## Problem

Model stretched N₂ by three independent bonds, one σ and two π. Each has bonding spin orbitals $h,\bar h$ (filled in the Hartree–Fock reference) and antibonding $p,\bar p$ (empty). The Fock matrix $f$ is diagonal. The only coupling is the real pair element $K=\Gamma_{p\bar p h\bar h}$. The pair-excited state lies at $\Delta+W$ above the reference, with $\Delta=f_p+f_{\bar p}-f_h-f_{\bar h}$ and $W$ linear in $\Gamma$. Assumed parameters:

| bond | count | $\Delta$ / eV | $K$ / eV | $W$ / eV |
|---|---|---|---|---|
| σ | 1 | 16 | 2 | −2 |
| π | 2 | 8 | 1.5 | −1 |

Find the correlation energy

1. at second order from the IMSRG(2) flow,
2. at second order with driven-SRG damping, $\tau=$ 0.01 eV⁻²,
3. through third order, and compare with diagonalisation.

## Solution

**Energy flow.** Convention: $dH/ds=[\eta,H]$, with real matrix elements and
$$H=E+\sum f_{ab}\{a_a^\dagger a_b\}+\tfrac14\sum\Gamma_{abcd}\{a_a^\dagger a_b^\dagger a_d a_c\}.$$
IMSRG(2) drops three-body and higher operators. Let $n_a$ be 1 for filled and 0 for empty orbitals. Full contraction gives $\langle\eta\Gamma\rangle=\frac14\sum\eta_{abcd}\Gamma_{cdab}n_an_b(1-n_c)(1-n_d)$. Since $\eta$ is antihermitian, $\langle\Gamma\eta\rangle=-\langle\eta\Gamma\rangle$. With the one-body part,
$$\frac{dE}{ds}=\sum(n_a-n_b)\eta_{ab}f_{ba}+\tfrac12\sum\eta_{abcd}\Gamma_{cdab}n_an_b(1-n_c)(1-n_d).$$

**1. Second order.** Here $f_{ph}=0$. For one bond write $g(s)=\Gamma_{p\bar ph\bar h}$, $g(0)=K$. The White generator is $\eta_{p\bar ph\bar h}=g/\Delta$, with $s$ dimensionless. At leading order $[\eta,f]$ gives $dg/ds=-g$, so $g=Ke^{-s}$. Four index orderings contribute to the energy:
$$\frac{dE}{ds}=-\frac{2g^2}{\Delta}\;\Rightarrow\;E^{(2)}=-\frac{K^2}{\Delta},$$
the MP2 energy. Summed over bonds: $E^{(2)}=$ −0.812 eV.

**2. Damped denominators.** Take $\bar H=e^{B}He^{-B}$, where $B$ has pair amplitude $t$, and require the remaining coupling to be $Ke^{-\tau\Delta^2}$. At first order
$$K-t\Delta=Ke^{-\tau\Delta^2},\qquad t=K\,\frac{1-e^{-\tau\Delta^2}}{\Delta}.$$
The second-order energy is
$$-2tK+t^2\Delta=-\frac{K^2}{\Delta}\left(1-e^{-2\tau\Delta^2}\right).$$
The bracket is 0.994 for σ and 0.722 for π, so the smaller gap is damped more. The sum is −0.655 eV. At fixed $K$ and $\tau$, the damped term vanishes as $\Delta\to0^+$, while $-K^2/\Delta$ diverges.

The plot below shows both second-order energies of a single bond against its gap $\Delta$, with the π coupling $K=$ 1.5 eV and $\tau=$ 0.01 eV⁻² held fixed. The curves merge at large gaps. Towards small gaps the undamped energy falls steeply, whereas the damped one passes through a shallow minimum near the π gap and turns back towards zero.

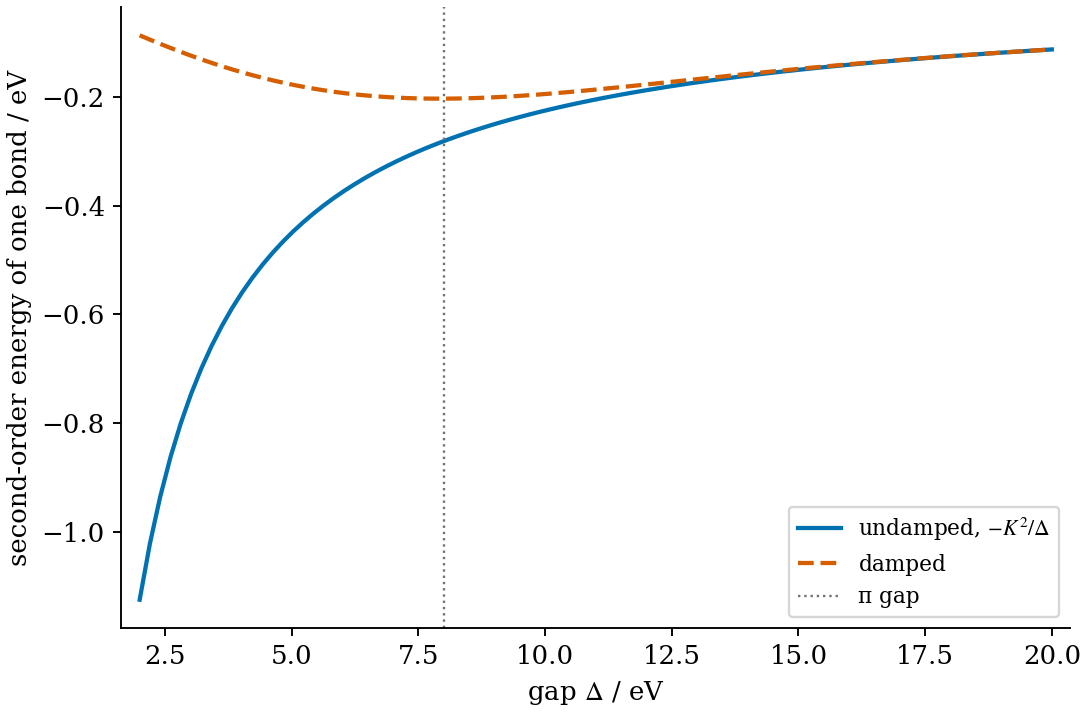

**3. Third order.** Count $\Gamma$ as first order. Changes of $\Delta$ and $W$ begin at second order, so they affect $E$ from fourth order. Keeping $W$ in the White flow,
$$\frac{dg}{ds}=-\left(1+\frac W\Delta\right)g,\qquad E=-\frac{K^2}{\Delta+W}=-\frac{K^2}{\Delta}+\frac{K^2W}{\Delta^2}+\dots$$
Hence $E^{(3)}=$ −0.102 eV and $E^{(2)}+E^{(3)}=$ −0.914 eV.

Each bond's block
$$\begin{pmatrix}0&K\\K&\Delta+W\end{pmatrix}$$
has a lowest eigenvalue; these sum to −0.896 eV. The third-order total is closer to this than $E^{(2)}$ is.

**Why third order is complete.** For a general Hartree–Fock reference with nonzero $\Delta$, induced $f_{ph}$ and three-body terms start at second order. They return to $\Gamma_{pphh}$ at third order, hence to $E$ at fourth. Residual couplings of the reference to triples are also second order and shift its energy at fourth. IMSRG(2) therefore retains every energy term through third order.